# Bond breaking by vibrational ladder climbing: limits and scaling

**Lecturer:** Take a model Si–H bond on a hydrogen-passivated silicon surface, under a tunnelling tip. Its stretch mode has levels $n=0,1,2,\dots$, and these are the premises:

- Jumps are memoryless and connect neighbouring levels.
- The upward rate from $n$ is $(n+1)A$ and the downward rate is $nB$, with $A,B>0$.
- The bond breaks on first reaching level $N$, and there is no return.

We want the mean time $T$ from $n=0$. I call $k=1/T$ the rate and write $r=A/B$.

**Student:** Three parameters already. Can we reduce them before solving anything?

**Lecturer:** $A$ and $B$ are both inverse times and $N$ is a pure number. Hence
$$AT=F_N(r).$$
Scaling both rates by one factor divides $T$ by that factor. The shape of the problem sits in $r$ and $N$.

**Student:** Dimensional analysis doesn't give me $F_N$, though.

**Lecturer:** Let $\tau_n$ be the mean time from $n$ to the first arrival at $n+1$. A downward jump from $n$ costs a further $\tau_{n-1}+\tau_n$. Averaging over the first jump gives
$$[(n+1)A+nB]\,\tau_n=1+nB(\tau_{n-1}+\tau_n),$$
so $(n+1)A\tau_n=1+nB\tau_{n-1}$. Put $u_n=(n+1)A\tau_n$. Then $u_0=1$ and $u_n=1+u_{n-1}/r$, which gives $u_n=\sum_{j=0}^{n}r^{-j}$. Adding $\tau_0,\dots,\tau_{N-1}$ and shifting the index by one,
$$T=\frac1A\sum_{n=1}^{N}\frac1n\sum_{j=0}^{n-1}r^{-j}.$$

## Small and large $r$

**Student:** A double sum hides the scaling. Which term wins?

**Lecturer:** Collect powers of $1/r$. With $H_n=\sum_{i=1}^n 1/i$ and $H_0=0$,
$$F_N(r)=\sum_{j=0}^{N-1}(H_N-H_j)\,r^{-j}.$$
For $r\to0$ the highest power wins. Its coefficient is $1/N$, and the next one is $1/N+1/(N-1)$. For $N\ge2$,
$$T=\frac{r^{-(N-1)}}{NA}\left[1+\frac{2N-1}{N-1}\,r+O(r^2)\right],\qquad k\to NA\,r^{N-1}.$$
For $r\to\infty$ the lowest powers win:
$$T=\frac1A\left[H_N+\frac{H_N-1}{r}+O(r^{-2})\right].$$
For $N=1$ the sum is $T=1/A$ at every $r$.

**Student:** So where does one regime hand over to the other?

**Lecturer:** Equate the two leading rates, $NAr^{N-1}=A/H_N$:
$$r_\times=(NH_N)^{-1/(N-1)}.$$
Since $\ln(NH_N)/(N-1)\to0$, this crossover moves to $r=1$ as $N$ grows.

## From rates to current

**Student:** You promised me a tip. Where is the current?

**Lecturer:** Let $f$ be the probability that one tunnelling electron drives $0\to1$. With $I$ the magnitude of the current and $e$ the elementary charge, $A=fI/e$. Let the surface remove quanta with coefficient $\Gamma$ and supply none. Both $f$ and $\Gamma$ are independent of $I$. Define $x=A/\Gamma$, which is proportional to $I$.

If the current drives upward jumps alone, $B=\Gamma$ and $r=x$. The small-current law is then
$$k\to N\,\frac{(fI/e)^N}{\Gamma^{N-1}},$$
a power law of order $N$ in the current.

**Student:** I object. If an electron can give the bond a quantum, it can take one away.

**Lecturer:** Then add that process with the same coefficient: $B=\Gamma+A$. Now $r=x/(1+x)$, so $r$ stays below 1 at any finite current. The limit $r\to\infty$ is out of reach, and the large-current regime has to be derived again.

Write $1/r=1+\delta$ with $\delta=\Gamma/A=1/x$. The inner geometric sum becomes
$$\frac{(1+\delta)^n-1}{\delta}=\sum_{m=1}^{n}\binom nm\delta^{m-1}.$$
Use $\frac1n\binom nm=\frac1m\binom{n-1}{m-1}$ and $\sum_{n=m}^{N}\binom{n-1}{m-1}=\binom Nm$. The result is
$$T=\frac1A\sum_{m=1}^{N}\frac1m\binom Nm\left(\frac{\Gamma}{A}\right)^{m-1}.$$

**Student:** Does my objection destroy the power law?

**Lecturer:** The term $m=N$ gives the same leading law as before. The correction changes. From $m=N-1$, for $N\ge2$,
$$T=\frac{x^{-(N-1)}}{NA}\left[1+\frac{N^2}{N-1}\,x+O(x^2)\right]\qquad(x\to0).$$
At large current the terms $m=1$ and $m=2$ give
$$T=\frac NA\left[1+\frac{N-1}{4x}+O(x^{-2})\right]\qquad(x\to\infty).$$
The leading time is longer than the $H_N/A$ of the first closure by the factor $N/H_N$. Equating the two leading rates, $NAx^{N-1}=A/N$, puts the crossover at
$$x_\times=N^{-2/(N-1)}.$$

## The apparent order

**Student:** Suppose I plot $\ln k$ against $\ln I$ and read off the slope. Do I get $N$?

**Lecturer:** Keep $B=\Gamma+A$ and differentiate the finite sum:
$$p=\frac{d\ln k}{d\ln I}=\frac{\sum_{m=1}^N\binom Nm x^{1-m}}{\sum_{m=1}^N\frac1m\binom Nm x^{1-m}}=\frac{x\left[(1+1/x)^N-1\right]}{AT}.$$
This is a weighted mean of $m$ with positive weights. For $N\ge2$ and finite $x>0$ it therefore lies strictly between 1 and $N$. Near zero current,
$$p=N-\frac{N^2}{N-1}x+O(x^2).$$
A slope measured at finite current is a lower bound on $N$ in this model.

## Long ladders

**Student:** You have varied $r$ at fixed $N$. What if I fix $r$ and lengthen the ladder?

**Lecturer:** There are three kinds of growth. Start from $r<1$ and sum the inner series:
$$F_N=\frac{r}{1-r}\sum_{n=1}^N\frac{r^{-n}-1}{n}.$$
The top levels dominate. Set $n=N-q$, expand $1/n=(1/N)(1+q/N+\dots)$, and use $\sum_q r^q=1/(1-r)$ and $\sum_q q\,r^q=r/(1-r)^2$:
$$F_N=\frac{r^{-(N-1)}}{N(1-r)^2}\left[1+\frac{r}{N(1-r)}+O(N^{-2})\right].$$

At $r=1$ each inner sum equals $n$, so $F_N=N$.

For $r>1$ the sum of $r^{-n}/n$ converges to $-\ln(1-1/r)$. With $H_N=\ln N+\gamma_E+1/(2N)+O(N^{-2})$, where $\gamma_E$ is Euler's constant,
$$F_N=\frac{r}{r-1}\left[\ln N+\gamma_E+\ln\frac{r-1}{r}+\frac1{2N}+O(N^{-2})\right].$$

| Fixed $r$ | Leading growth of $AT$ with $N$ |
|---|---|
| $r<1$ | $r^{-(N-1)}/[N(1-r)^2]$ |
| $r=1$ | $N$ |
| $r>1$ | $[r/(r-1)]\ln N$ |

**Student:** But with $B=\Gamma+A$ you said $r<1$ at every current. Then the linear law $T=N/A$ never survives a long ladder.

**Lecturer:** At fixed $x$ and $N\to\infty$ it gives way to the first row. The correction found above, $(N-1)/(4x)$, reaches one at $N=1+4x$. That marks the crossover in $N$: a larger current extends the linear range in proportion to $x$.

## Numbers for the model bond

**Student:** Let me see when any of this matters.

**Lecturer:** I assume $N$ = 6, $f$ = 0.01 and $\Gamma$ = 1 ns$^{-1}$. The results below belong to this model bond. The two time columns compare the closures, and $p$ is for $B=\Gamma+A$.

| $I$ (nA) | $x$ | $T$ for $B=\Gamma$ (s) | $T$ for $B=\Gamma+A$ (s) | $p$ |
|---|---|---|---|---|
| 0.1 | 0.00624 | 2860 | 2950 | 5.96 |
| 1 | 0.0624 | 0.00325 | 0.00436 | 5.58 |
| 10 | 0.624 | 2.23 × 10⁻⁸ | 9.65 × 10⁻⁸ | 3.21 |
| 100 | 6.24 | 4.34 × 10⁻¹⁰ | 1.18 × 10⁻⁹ | 1.22 |

Since $x=fI/(e\Gamma)$, a crossover in $x$ converts to the current $I=e\Gamma x/f$. The leading rates meet at 9.36 nA for $B=\Gamma$ and at 7.82 nA for $B=\Gamma+A$.

**Student:** Then 1 nA is safely below both crossovers, and I can use the power law there.

**Lecturer:** It is below both, but test the correction. For $B=\Gamma+A$ the leading law gives $T$ = 0.00282 s at that current, while the full sum gives 0.00436 s. The first correction reaches one tenth at
$$x=\frac{N-1}{10N^2},$$
which is 0.223 nA. For $B=\Gamma$ the corresponding value is $x=(N-1)/[10(2N-1)]$, or 0.728 nA.

**Student:** So the crossover is a poor guide to where the power law holds?

**Lecturer:** It locates the intersection of two asymptotes. At $x_\times$ the terms $m=1$ and $m=N$ are equal, and the positive terms between them add to $T$. For $B=\Gamma+A$ the full rate there is 0.0552 times the common value of the asymptotes.

Current $I$ is varied on logarithmic axes, and the rate $k$ for $B=\Gamma+A$ is drawn with its two leading laws at fixed $N$ = 6, $f$ = 0.01 and $\Gamma$ = 1 ns$^{-1}$. The full rate stays below both asymptotes, and its gap to the lower of them is widest where they cross.

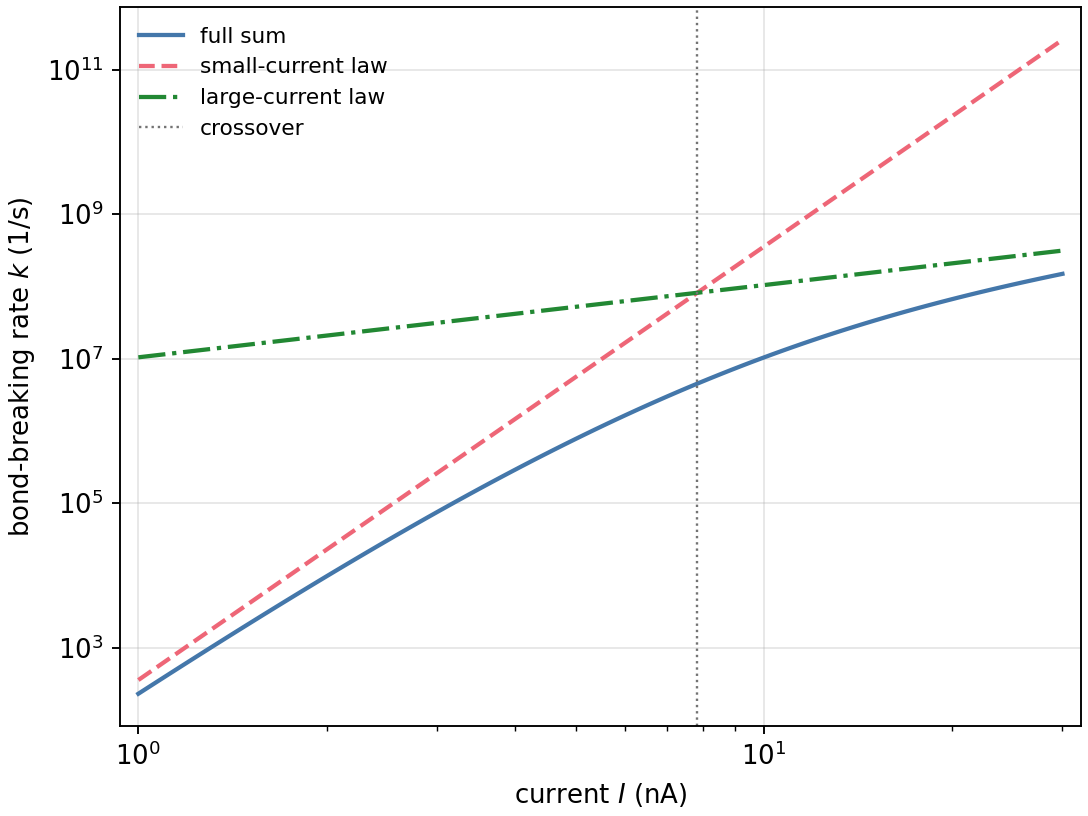

**Student:** Last complaint: which parameter should I worry about most?

**Lecturer:** That depends on the regime. For $B=\Gamma+A$ the leading laws give these responses:

| Change | $x\to0$ | $x\to\infty$ |
|---|---|---|
| double $I$ or $f$ | $k$ times $2^N$ | $k$ times 2 |
| double $\Gamma$ | $k$ times $2^{-(N-1)}$ | $k$ unchanged |
| $N\to N+1$ | $k$ times $x(N+1)/N$ | $k$ times $N/(N+1)$ |

At small current, $f$ enters with power $N$ and $\Gamma$ with power $-(N-1)$. At large current the damping drops out of the leading rate, and $k\to fI/(eN)$.